# How fast does a free template sink? Predicting the response of a spreading drop

A liquid resist drop sits between a substrate and a flat template with a fluorinated release coating. The resist meets the template at 70°. No external load acts: the drop's own capillary suction pulls the template down, and the drop spreads. How does the spreading respond when one condition changes?

At each **Predict** stop, write down a sign and a rough size before reading on.

## The baseline

The drop has volume $V$, wetted radius $R(t)$ and thickness $h(t)$, with $V=\pi R^2h$. Contact angles are measured through the liquid: $\theta_1$ at the template, $\theta_2$ at the substrate. Pressures $p$ are measured relative to the surrounding air, whose pressure is uniform.

| Quantity | Value | Status |
|---|---|---|
| template angle $\theta_1$ | 70° | given |
| substrate angle $\theta_2$ | 10° | assumed |
| surface tension $\gamma$ | 0.03 N/m | assumed |
| viscosity $\mu$ | 0.005 Pa s | assumed |
| drop volume $V$ | 1000 µm³ | given |
| starting radius $R_0$ | 20 µm | given |
| target radius $R_f$ | 80 µm | given |

The times and lengths calculated below therefore belong to this model resist. The thickness falls from 796 nm at the start to 49.7 nm at the target.

The premises are:

- The template is rigid, weightless and without inertia. It stays parallel to the substrate and extends beyond the drop.
- The resist is Newtonian and incompressible, does not evaporate or cavitate, and does not slip at the walls. Its inertia is neglected.
- The drop stays circular, and both contact angles keep their equilibrium values. The moving contact lines add no dissipation.
- The film is thin: $h\ll R$ and $h\ll CR$, where $C=\cos\theta_1+\cos\theta_2>0$.

## Building the law

**Suction at the edge.** By Young's law, wetting a unit area of wall $i$ changes the surface energy by $-\gamma\cos\theta_i$. Let the edge advance by $dx$ with its meniscus shape unchanged. Per unit length of edge, the pressure work $p(R)\,h\,dx$ equals the energy change $-\gamma C\,dx$, so

$$p(R)=-\frac{\gamma C}{h}.$$

This omits the pressure from the edge's curvature in the plane, of order $\gamma/R$. The force balance below also omits the direct pull of surface tension along the template's contact line, $2\pi R\gamma\sin\theta_1$. Relative to the suction, these terms are of order $h/(CR)$, which is why the premise $h\ll CR$ is needed.

**Resistance inside.** Let $v=-dh/dt$ be the closing speed. Conservation of volume gives an outward flow $q=rv/2$ per unit length of circumference. For viscous flow between two walls, $q=-(h^3/12\mu)\,dp/dr$. Integrating from the edge inward gives

$$p(r)=-\frac{\gamma C}{h}+\frac{3\mu v}{h^3}\left(R^2-r^2\right).$$

**Predict.** The edge is under suction. What must the pressure at the centre do if the template carries no load?

It must be positive, because the total force on the template has to vanish:

$$\int_0^R p(r)\,2\pi r\,dr=-\frac{\pi R^2\gamma C}{h}+\frac{3\pi\mu vR^4}{2h^3}=0.$$

Hence

$$v=\frac{2\gamma C h^2}{3\mu R^2},\qquad p(0)=+\frac{\gamma C}{h}.$$

The centre pushes up with the same pressure magnitude with which the edge pulls down.

**From sinking to spreading.** Constant volume gives $v=\frac{2}{\pi R^3}\,V\dot R$. Inserting this and $h=V/(\pi R^2)$ gives

$$R^3\dot R=\frac{\gamma CV}{3\pi\mu}.$$

The right side is constant, so integration from $R_0$ at $t=0$ yields

$$\boxed{R^4-R_0^4=\frac{4\gamma CV}{3\pi\mu}\,t}$$

and the time to reach the target is

$$t_f=\frac{3\pi\mu\,(R_f^4-R_0^4)}{4\gamma CV}.$$

For the baseline, $C$ = 1.33 and $t_f$ = 12.1 ms.

## The question

Each change below starts again from the baseline and alters one condition. What happens to the time to target or, where stated, to the film at a fixed time?

## Change 1: another template angle

The release coating is altered so that $\theta_1$ becomes 50°, 90° or 110°.

**Predict.** Does the drop still spread at 90°, where the template neither attracts nor repels the liquid edge? Does it spread at 110°?

*Reasoning.* The drive depends on the sum of the cosines. At 90° the template contributes nothing and the substrate supplies all of $C$. At 110° the template's contribution is negative, but the substrate's positive contribution is larger. The drop spreads in both cases, more slowly than at baseline. Since $t_f\propto1/C$, successive losses of drive cost increasing amounts of time.

*Calculation.* The last column gives the radius reached after the baseline time of 12.1 ms.

| $\theta_1$ | $C$ | Time to target (ms) | Radius after baseline time (µm) |
|---|---|---|---|
| 50° | 1.63 | 9.84 | 84.2 |
| 70° | 1.33 | 12.1 | 80 |
| 90° | 0.985 | 16.3 | 74.3 |
| 110° | 0.643 | 24.9 | 66.8 |

The time changes by a larger factor than the radius because the radius enters as a fourth power.

For a small drift of the angle, differentiation gives

$$\frac{1}{t_f}\frac{dt_f}{d\theta_1}=\frac{\sin\theta_1}{C},$$

with $\theta_1$ in radians. At baseline, this is 1.24 percent more time per degree.

## Change 2: the same angular step on the substrate

Now the template stays at 70°, while $\theta_2$ rises by 20 degrees, from 10° to 30°.

**Predict.** Is the delay larger than, equal to or smaller than the delay when $\theta_1$ rises by 20 degrees to 90°?

*Reasoning.* Both angles enter $C$ in the same way, but the slope of the cosine is $-\sin\theta$. The substrate angle starts where the cosine is flatter. The same angular step removes less drive there, so the delay is smaller.

*Calculation.* The substrate change multiplies the time by 1.10; the template change multiplies it by 1.35.

## Change 3: four times the viscosity

The resist has viscosity $4\mu$, but the process still stops after the baseline time.

**Predict.** Is the film four times as thick as before?

*Reasoning.* No. Four times the viscosity leaves one quarter of the growth in $R^4$. If the starting radius were zero, $R$ would fall by a factor $\sqrt2$. Because $h\propto1/R^2$, the film would be twice as thick. The nonzero starting radius keeps $R$ slightly larger, so the film is less than twice as thick.

*Calculation.*

$$R^4=R_0^4+\frac{R_f^4-R_0^4}{4}.$$

The radius is 56.7 µm instead of 80 µm. The film is 98.9 nm thick instead of 49.7 nm, a factor of 1.988. To reach the original target, the process needs four times the baseline time.

## Change 4: twice the volume

**Predict.** Does a larger drop finish sooner or later?

The question is incomplete until you say what “finish” means and what stays fixed at the start.

**Case A: the same starting and target radii.** The larger drop is twice as thick at each radius. The suction is weaker, but the channel is easier to flow through. In the law, $\dot R\propto V$ at fixed $R$, so the time is halved.

**Case B: the same starting and target thicknesses.** The larger drop must now cover twice the area. Write $h_0$ and $h_f$ for the two thicknesses and replace each radius by $R^2=V/(\pi h)$:

$$t_f=\frac{3}{4\pi}\,\frac{\mu V}{\gamma C}\left(\frac{1}{h_f^2}-\frac{1}{h_0^2}\right).$$

The time is doubled.

*Calculation.* Case A takes 6.04 ms and Case B takes 24.2 ms, compared with 12.1 ms at baseline. The same change of volume gives responses of opposite sign because different quantities are held fixed.

## Change 5: a head start in radius

The same volume starts with radius $2R_0$ instead of $R_0$. This skips one third of the radial distance to the target.

**Predict.** Is one third of the time saved?

*Reasoning.* Far less is saved. The speed varies as $1/R^3$, so the skipped part is the fastest part of the journey. The saved fraction is a ratio of fourth powers:

$$\frac{(2R_0)^4-R_0^4}{R_f^4-R_0^4}.$$

*Calculation.* The saving is 5.88 percent, and the remaining time is 11.4 ms.

What becomes of the head start as the drop spreads? The plot shows $R(t)$ for starting radii of 20 µm and 40 µm, with the volume, viscosity, surface tension and both contact angles held at baseline. The curves draw together: when the drop with the head start reaches the target, its lead in radius has shrunk to 1.2 µm.

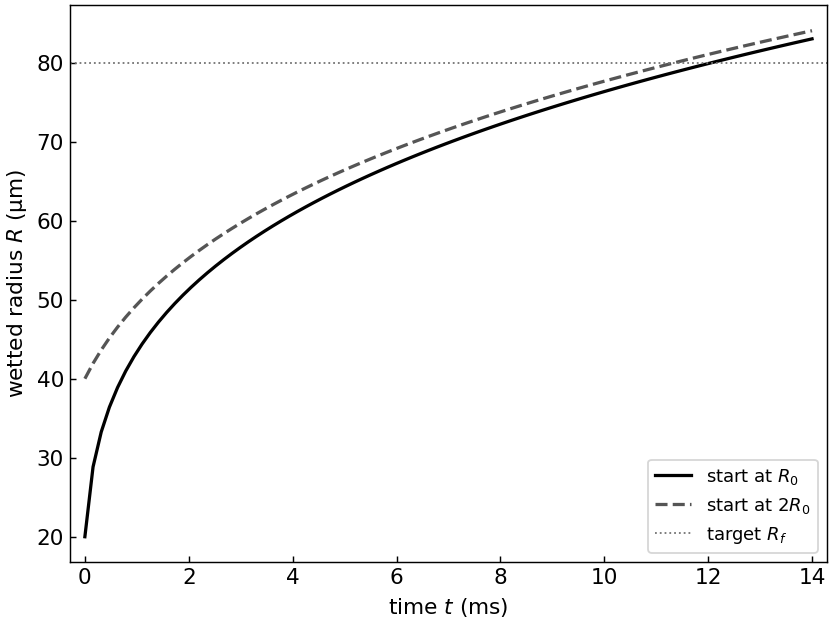

## Change 6: half the final thickness

The drop keeps its volume and starting radius, but the target thickness is halved.

**Predict.** Does the time double, quadruple or change by some other factor?

*Reasoning.* Halving $h_f$ doubles $R_f^2$ and multiplies $R_f^4$ by 4. The subtracted term $R_0^4$ does not grow with it, so the time factor is slightly above 4.

*Calculation.*

$$\frac{t_{\text{new}}}{t_f}=\frac{4R_f^4-R_0^4}{R_f^4-R_0^4}.$$

The factor is 4.012, which gives 48.4 ms.

## Check the thin-film premise

**Predict.** At which moment of a run is $h/(CR)$ largest?

At the start: as the drop spreads, $h$ falls and $R$ grows. The baseline starts at 0.030. The largest starting value among all the changes is 0.062, for the template at 110°. The ratio therefore stays below one tenth throughout.

The same ratio limits how far the template angle can be raised. As $\theta_1$ approaches $\pi-\theta_2$ (in radians), $C$ tends to zero and $h/(CR)$ grows without bound. The omitted edge terms then compete with the suction, and the boxed law no longer determines the response.